\section{Weighted trajectories: unbiased averages and the growth of variance}

A Monte Carlo solution of the Boltzmann equation follows an electron through a sequence $x_0,x_1,\dots,x_n$. Here $x_0$ is the initial state, and step $x_k=(t_k,s_k)$ consists of the duration $t_k$ of a free flight and the state $s_k$ after the scattering that ends it. The physical density of a step is $p(x_k|x_{k-1})$. The program draws the step from another density $p'(x_k|x_{k-1})$ and gives the trajectory the weight
\begin{equation}
w_n=\prod_{k=1}^{n}\frac{p(x_k|x_{k-1})}{p'(x_k|x_{k-1})},\qquad w_0=1 .
\label{eq:weight}
\end{equation}
The initial state has the same density $f(x_0)$ in both cases. Averages and probabilities under physical sampling are written $\mathsf E$ and $\mathsf P$, those under biased sampling $\mathsf E'$ and $\mathsf P'$. Integrals include sums over discrete variables. Both densities are normalised, and the support condition holds unless stated otherwise: $p'>0$ wherever $p>0$. Steps are called independent if neither $p$ nor $p'$ depends on $x_{k-1}$; they then have the same densities at each $k$.

\subsection*{Problem 1: Unbiasedness}

Let $A$ be a function of the trajectory with finite $\mathsf E[|A|]$.
(a) Show that $\mathsf E'[w_nA]=\mathsf E[A]$ and $\mathsf E'[w_n]=1$.
(b) Show that a quantity $A_k$ which depends on the first $k\le n$ steps may be scored with $w_k$ in place of $w_n$.
(c) Find the error that arises if the support condition is violated.

\paragraph{Solution.}
(a) Biased trajectories lie in the region $R$ where $f$ and all factors $p'$ are positive. Therefore
\begin{equation}
\mathsf E'[w_nA]=\int_R f\prod_k p'\,\prod_k\frac{p}{p'}\;A\;dx_0\cdots dx_n
=\int_R f\prod_k p\;A\;dx_0\cdots dx_n .
\label{eq:unbiased}
\end{equation}
Outside $R$ either $f=0$ or some factor $p'$ vanishes. In the second case the support condition makes the corresponding $p$ vanish too. The physical density is thus zero outside $R$, and the last integral equals $\mathsf E[A]$. The same steps with $|A|$ show that the integrals converge absolutely. The choice $A=1$ gives $\mathsf E'[w_n]=1$.

For $M$ independently drawn trajectories the estimator is
\begin{equation}
\hat A=\frac1M\sum_{m=1}^{M}w^{(m)}A^{(m)} ,
\label{eq:estimator}
\end{equation}
with the divisor $M$ and not the sum of the weights. By linearity its mean is $\mathsf E[A]$ for each $M$.

(b) The first $k$ steps form a trajectory of length $k$. Part (a) applied to it gives $\mathsf E'[w_kA_k]=\mathsf E[A_k]$, which is also the value of $\mathsf E'[w_nA_k]$.

(c) Let $B$ be the set of trajectories whose physical density is positive while their biased density is zero. The integral over $R$ then lacks the part from $B$:
\begin{equation}
\mathsf E'[w_nA]=\mathsf E[A]-\mathsf E[A\,1_B],\qquad \mathsf E'[w_n]=1-\mathsf P(B),
\end{equation}
where $1_B$ is 1 on $B$ and 0 elsewhere. More trajectories do not remove this error, since it is an error of the mean.

\subsection*{Problem 2: The second moment of one step}

For one step with densities $p$ and $p'$ define
\begin{equation}
1+\chi^2=\mathsf E'\!\left[\left(\frac{p}{p'}\right)^2\right]=\int\frac{p^2}{p'}\,dx .
\label{eq:chi}
\end{equation}
(a) Show that $\chi^2\ge0$ and find when it vanishes.
(b) A scattering is an absorption with probability $a$ and an emission with probability $1-a$; the program uses $b$ and $1-b$, with $0<b<1$. Find $\chi_s^2$.
(c) Flights end at the constant rate $\Gamma$; the program draws them with the rate $r\Gamma$, $r>0$. Find $\chi_f^2$.
(d) Combine both biases for a flight duration and a final state that are independent of each other.

\paragraph{Solution.}
(a) On the region $p'>0$ both densities integrate to 1. Expansion of the square gives
\begin{equation}
\int\frac{(p-p')^2}{p'}\,dx=\int\frac{p^2}{p'}\,dx-2+1=\chi^2 .
\end{equation}
The integrand on the left is nonnegative, so $\chi^2\ge0$. It vanishes if and only if $p=p'$ almost everywhere.

(b) The integral in (a) becomes a sum of two terms with the same numerator:
\begin{equation}
\chi_s^2=\frac{(a-b)^2}{b}+\frac{(a-b)^2}{1-b}=\frac{(b-a)^2}{b(1-b)} .
\label{eq:chis}
\end{equation}

(c) With $p=\Gamma e^{-\Gamma t}$ and $p'=r\Gamma e^{-r\Gamma t}$,
\begin{equation}
1+\chi_f^2=\frac{1}{r}\int_0^\infty\Gamma e^{-(2-r)\Gamma t}\,dt=\frac{1}{r(2-r)},\qquad
\chi_f^2=\frac{(1-r)^2}{r(2-r)},\qquad 0<r<2 .
\label{eq:chif}
\end{equation}
For $r\ge2$ the integral diverges. The support condition still holds there, so the averages of Problem 1 remain unbiased while the weight has infinite variance. Unbiasedness therefore does not imply a finite statistical error.

(d) Both $p$ and $p'$ factorise, and so does the integral of $p^2/p'$:
\begin{equation}
1+\chi^2=(1+\chi_s^2)(1+\chi_f^2) .
\label{eq:combine}
\end{equation}

\subsection*{Problem 3: Growth along the trajectory}

(a) Find the variance of $w_n$ for $n$ independent steps with finite $\chi^2$.
(b) For $\chi^2>0$, how many steps can be followed before the mean weight of $M$ trajectories has the standard error $\varepsilon$?
(c) Compare the second moments of $w_nA_k$ and $w_kA_k$ from Problem 1(b).
(d) Bound $\mathsf E'[w_n^2]$ if the densities depend on the previous state.

\paragraph{Solution.}
(a) The factors of $w_n^2$ are independent under $p'$, and each has the mean $1+\chi^2$. With $\mathsf E'[w_n]=1$ it follows that
\begin{equation}
\mathsf E'[w_n^2]=(1+\chi^2)^n,\qquad \operatorname{Var}'(w_n)=(1+\chi^2)^n-1 .
\label{eq:growth}
\end{equation}
For $\chi^2>0$ the second moment grows exponentially with $n$, at the rate $\ln(1+\chi^2)$ per step.

(b) The variance of the mean of $M$ weights is $\operatorname{Var}'(w_n)/M$. Setting it equal to $\varepsilon^2$ gives
\begin{equation}
n_\varepsilon=\frac{\ln(1+M\varepsilon^2)}{\ln(1+\chi^2)} .
\label{eq:horizon}
\end{equation}
If $M$ is multiplied by $c>1$, the numerator increases by
\begin{equation}
\ln\frac{1+cM\varepsilon^2}{1+M\varepsilon^2}<\ln c .
\end{equation}
A factor $c$ in computing effort thus buys fewer than $\ln c/\ln(1+\chi^2)$ additional steps.

(c) The steps after the $k$th are independent of $w_kA_k$. If $\mathsf E'[w_k^2A_k^2]$ is finite, then
\begin{equation}
\mathsf E'[w_n^2A_k^2]=(1+\chi^2)^{n-k}\,\mathsf E'[w_k^2A_k^2] .
\end{equation}
Both scores have the same mean, so scoring with the weight at step $k$ never gives the larger variance.

(d) Let $1+\chi^2(x)$ be the integral of $p(y|x)^2/p'(y|x)$ over $y$, with $c_-\le\chi^2(x)\le c_+$ for all $x$. Averaging over the last step at fixed $x_{n-1}$ gives
\begin{equation}
\mathsf E'[w_n^2]=\mathsf E'\!\left[w_{n-1}^2\,\bigl(1+\chi^2(x_{n-1})\bigr)\right].
\end{equation}
Repeated use of the two bounds yields
\begin{equation}
(1+c_-)^n\le\mathsf E'[w_n^2]\le(1+c_+)^n .
\end{equation}
Exponential growth thus persists for dependent steps if $c_->0$.

\subsection*{Problem 4: The typical weight}

Let the steps be independent, let $p$ and $p'$ be positive on the same region and different on a set of positive measure, and let $\ln(p/p')$ have a finite mean under $p'$.
(a) Show that a typical weight tends to zero although the mean weight is 1.
(b) Evaluate the rate of decay for the two-channel scattering of Problem 2.

\paragraph{Solution.}
(a) Define
\begin{equation}
D=-\mathsf E'\!\left[\ln\frac{p}{p'}\right]=\int p'\ln\frac{p'}{p}\,dx .
\end{equation}
The inequality $\ln y\le y-1$, with equality at $y=1$ alone, gives $-D<\mathsf E'[p/p']-1=0$, so $D>0$. Since $\ln w_n$ is a sum of $n$ independent terms with mean $-D$, the weak law of large numbers gives, for $0<\delta<D$,
\begin{equation}
\mathsf P'\!\left(w_n<e^{-n(D-\delta)}\right)\to1\qquad(n\to\infty) .
\end{equation}
The trajectories in this event contribute at most $e^{-n(D-\delta)}$ to $\mathsf E'[w_n]=1$. The rest of the mean comes from trajectories whose total biased probability tends to zero. A sample that happens to miss them shows small weights of small spread and underestimates both the mean and the variance.

(b) The sum over the two channels is
\begin{equation}
D=b\ln\frac ba+(1-b)\ln\frac{1-b}{1-a} .
\label{eq:D}
\end{equation}

\subsection*{Problem 5: What a rare event gains}

(a) An event $\mathcal A$ has the physical probability $P>0$. Find the relative variance of one trajectory's score for direct and for weighted sampling.
(b) Let $\mathcal A$ be the event of $j$ absorptions in $n$ independent two-channel scatterings, $0<j<n$. Find the best $b$.
(c) What happens if the flights are biased as well, although $\mathcal A$ does not depend on their durations?

\paragraph{Solution.}
(a) The direct score is $1_{\mathcal A}$, with variance $P(1-P)$. The weighted score is $w_n1_{\mathcal A}$, with mean $P$. Division of the variances by $P^2$ gives
\begin{equation}
v_{\rm dir}=\frac{1-P}{P},\qquad
v_{\rm w}=\frac{\mathsf E'[w_n^2\,1_{\mathcal A}]}{P^2}-1 .
\label{eq:relvar}
\end{equation}
For $M$ trajectories the relative standard error is $\sqrt{v/M}$. The second moment in $v_{\rm w}$ is restricted to $\mathcal A$, so $v_{\rm w}$ can be small while $\mathsf E'[w_n^2]$ is large.

(b) All trajectories with $j$ absorptions have the same weight,
\begin{equation}
w^{(j)}=\left(\frac ab\right)^{j}\left(\frac{1-a}{1-b}\right)^{n-j} .
\label{eq:wj}
\end{equation}
Their physical and biased probabilities are
\begin{equation}
P_j=\binom nj a^j(1-a)^{n-j},\qquad P'_j=\binom nj b^j(1-b)^{n-j},
\end{equation}
so that $P_j=w^{(j)}P'_j$. Hence
\begin{equation}
\frac{\mathsf E'[w_n^2\,1_{\mathcal A}]}{P_j^2}=\frac{(w^{(j)})^2P'_j}{P_j^2}=\frac1{P'_j} .
\end{equation}
The best bias makes the event as probable as possible. The derivative of $\ln P'_j$ is $j/b-(n-j)/(1-b)$, which decreases with $b$ and vanishes at
\begin{equation}
b=\frac jn .
\label{eq:best}
\end{equation}

(c) The flight factors of the weight are independent of $\mathcal A$ and of the scattering factors. They multiply $\mathsf E'[w_n^2\,1_{\mathcal A}]$ by $(1+\chi_f^2)^n$ and leave $P$ unchanged. For $\chi_f^2>0$ this bias raises the variance without any gain.

\subsection*{Problem 6: Emission over a GaAs/AlGaAs barrier}

Electrons at 300 K start in a field-free GaAs layer with an assumed kinetic energy $E_{\rm i}=$ 0.22 eV. An AlGaAs barrier with an assumed height $V=$ 0.3 eV above the GaAs band edge bounds the layer. The model is as follows.
\begin{itemize}
\item The band is parabolic, with the same mass on both sides of the interface.
\item Each electron scatters six times with longitudinal optical (LO) phonons of one energy $\hbar\omega$ in thermal equilibrium, by absorption or emission. The total rate $\Gamma$ is constant, the two rates have the ratio $N_q:(N_q+1)$ with the Bose occupation $N_q$, and the final direction is isotropic.
\item After the sixth scattering, an electron moving toward the interface reaches it without further scattering. It is emitted if its kinetic energy of motion normal to the interface exceeds $V$. All other electrons count as not emitted.
\end{itemize}
The LO wavenumber of GaAs is $\tilde\nu=$ 293 cm$^{-1}$ (compiled value, Peng Han 2011, temperature not stated); the model uses it at the temperature above.

(a) Find the emission probability.
(b) Choose a bias for the final states and find the number of trajectories for a relative standard error of 0.05.
(c) Let the program also draw the flights with 0.5 times the physical rate. Find the new number.
(d) How well does the same biased sample reproduce $\mathsf E'[w_n]=1$?

\paragraph{Solution.}
(a) The phonon energy is $\hbar\omega=hc\tilde\nu=$ 36.3 meV. With $N_q=1/(e^{\hbar\omega/k_{\rm B}T}-1)$ the probability of absorption is
\begin{equation}
a=\frac{N_q}{2N_q+1}=\frac1{e^{\hbar\omega/k_{\rm B}T}+1},
\end{equation}
which is 0.197. Since $E_{\rm i}>6\hbar\omega$, even an electron that has emitted five phonons can emit a sixth. Both channels are open at each step, and the steps are independent. After $j$ absorptions in six scatterings the energy is
\begin{equation}
E_j=E_{\rm i}+(2j-6)\hbar\omega .
\end{equation}
The values $E_4=$ 0.293 eV and $E_5=$ 0.365 eV lie on opposite sides of $V$, so emission requires five or six absorptions.

The parallel momentum is conserved at the interface. With equal masses the parallel kinetic energy is conserved too, and the condition for emission is $E_j\cos^2\theta>V$ with $\cos\theta>0$, where $\theta$ is the angle to the normal toward the barrier. For an isotropic direction, $\mu=\cos\theta$ is uniform between $-1$ and 1, and the emitted fraction is
\begin{equation}
g_j=\frac12\int_{\sqrt{V/E_j}}^{1}d\mu=\frac12\left(1-\sqrt{\frac{V}{E_j}}\right),\qquad E_j>V .
\end{equation}
This gives $g_5=$ 0.0469 and $g_6=$ 0.0862. The emission probability is
\begin{equation}
P_{\rm em}=P_5g_5+P_6g_6=6a^5(1-a)\,g_5+a^6g_6 ,
\end{equation}
with the value 7.21 × 10⁻⁵.

(b) The class $j=5$ contributes more to $P_{\rm em}$ than the class $j=6$. The choice $b=5/6$ from \eqref{eq:best} is the best one for the class $j=5$ taken alone, and it is adopted here. The directions are drawn from their physical density and leave the weight unchanged. With $w^{(j)}$ from \eqref{eq:wj},
\begin{equation}
\mathsf E'[w_6^2\,1_{\rm em}]=w^{(5)}P_5g_5+w^{(6)}P_6g_6 .
\end{equation}
Equation \eqref{eq:relvar} then gives the first two rows of the table, where $M=v/\varepsilon^2$ and $\varepsilon=$ 0.05.

(c) According to Problem 5(c), the second moment is multiplied by $[r(2-r)]^{-6}$, which is 5.62. The third row follows.

\begin{center}
\begin{tabular}{lcc}
Sampling & relative variance $v$ & trajectories $M$\\
\hline
direct & 1.39 × 10⁴ & 5.55 × 10⁶\\
biased final states & 45.1 & 1.80 × 10⁴\\
biased final states and flights & 258 & 1.03 × 10⁵
\end{tabular}
\end{center}

The final-state bias reduces the required number by a factor of 308. With the additional flight bias the factor falls to 53.8.

(d) Let the final states alone be biased. Equation \eqref{eq:chis} gives $\chi_s^2=$ 2.92, and by \eqref{eq:growth} the second moment of the weight is 3.92 after one step, 60.0 after three and 3600 after six. A standard error of 0.05 in the mean weight after six steps takes 1.44 × 10⁶ trajectories, more than the 1.80 × 10⁴ that suffice for the emission probability. With that smaller number, \eqref{eq:horizon} gives $n_\varepsilon=$ 2.81: the mean weight stays within the required error for two steps, but not for three.

The composition of the sample shows the reason. Trajectories with at most two absorptions have the physical probability 0.905, but they make up a fraction of 0.00870 of the biased sample on average. The typical weight is small: since $\ln w^{(j)}$ is linear in $j$ and the mean number of absorptions is $6b=5$, the geometric mean $e^{-6D}$ equals $w^{(5)}$, with the value 0.00356.

In this model the bias therefore serves the emission probability and harms the average of the weight itself. Both estimates are unbiased; their variances differ because the first contains the weights of emitted electrons alone, while the second contains the rare large weights of electrons that mostly emit phonons.

The plot below shows the relative variances of both scores after six scatterings as functions of $b$, with physical flights, $T=$ 300 K, $E_{\rm i}=$ 0.22 eV and $V=$ 0.3 eV held fixed. As $b$ increases, the variance for the emission probability falls to a minimum close to the adopted $b=5/6$ and then rises again. The variance of the weight grows over the whole range shown and exceeds that for the emission probability well before $b=5/6$.

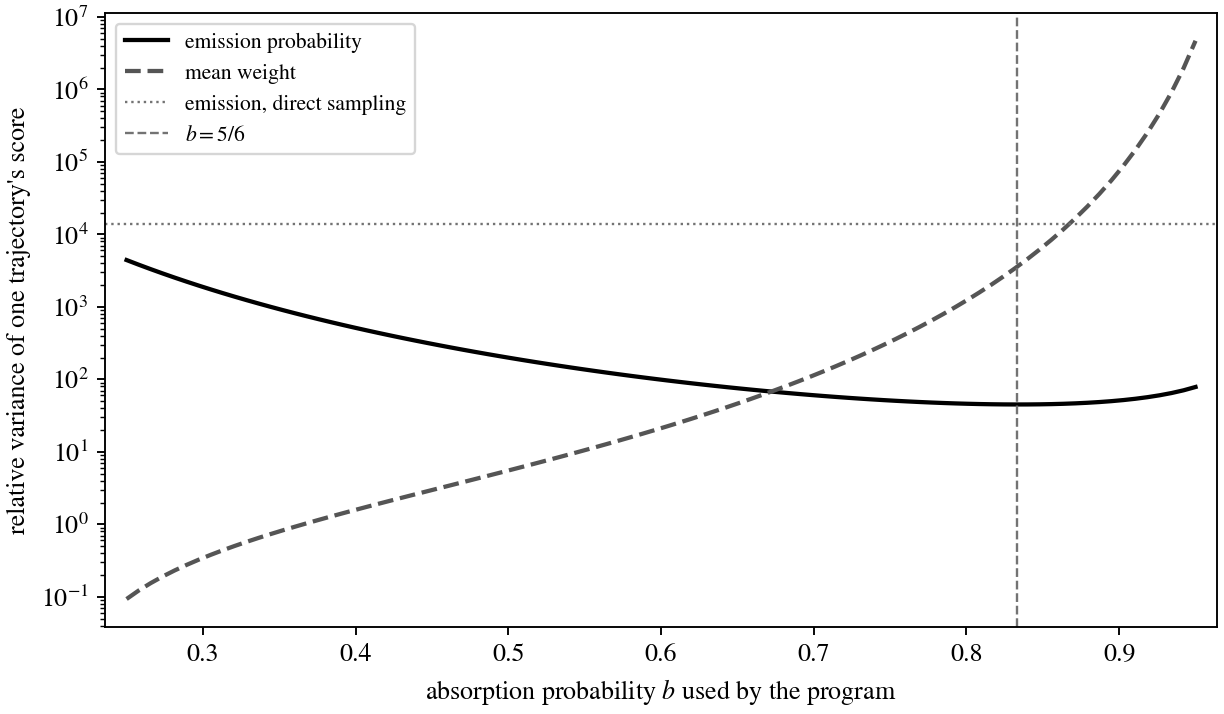

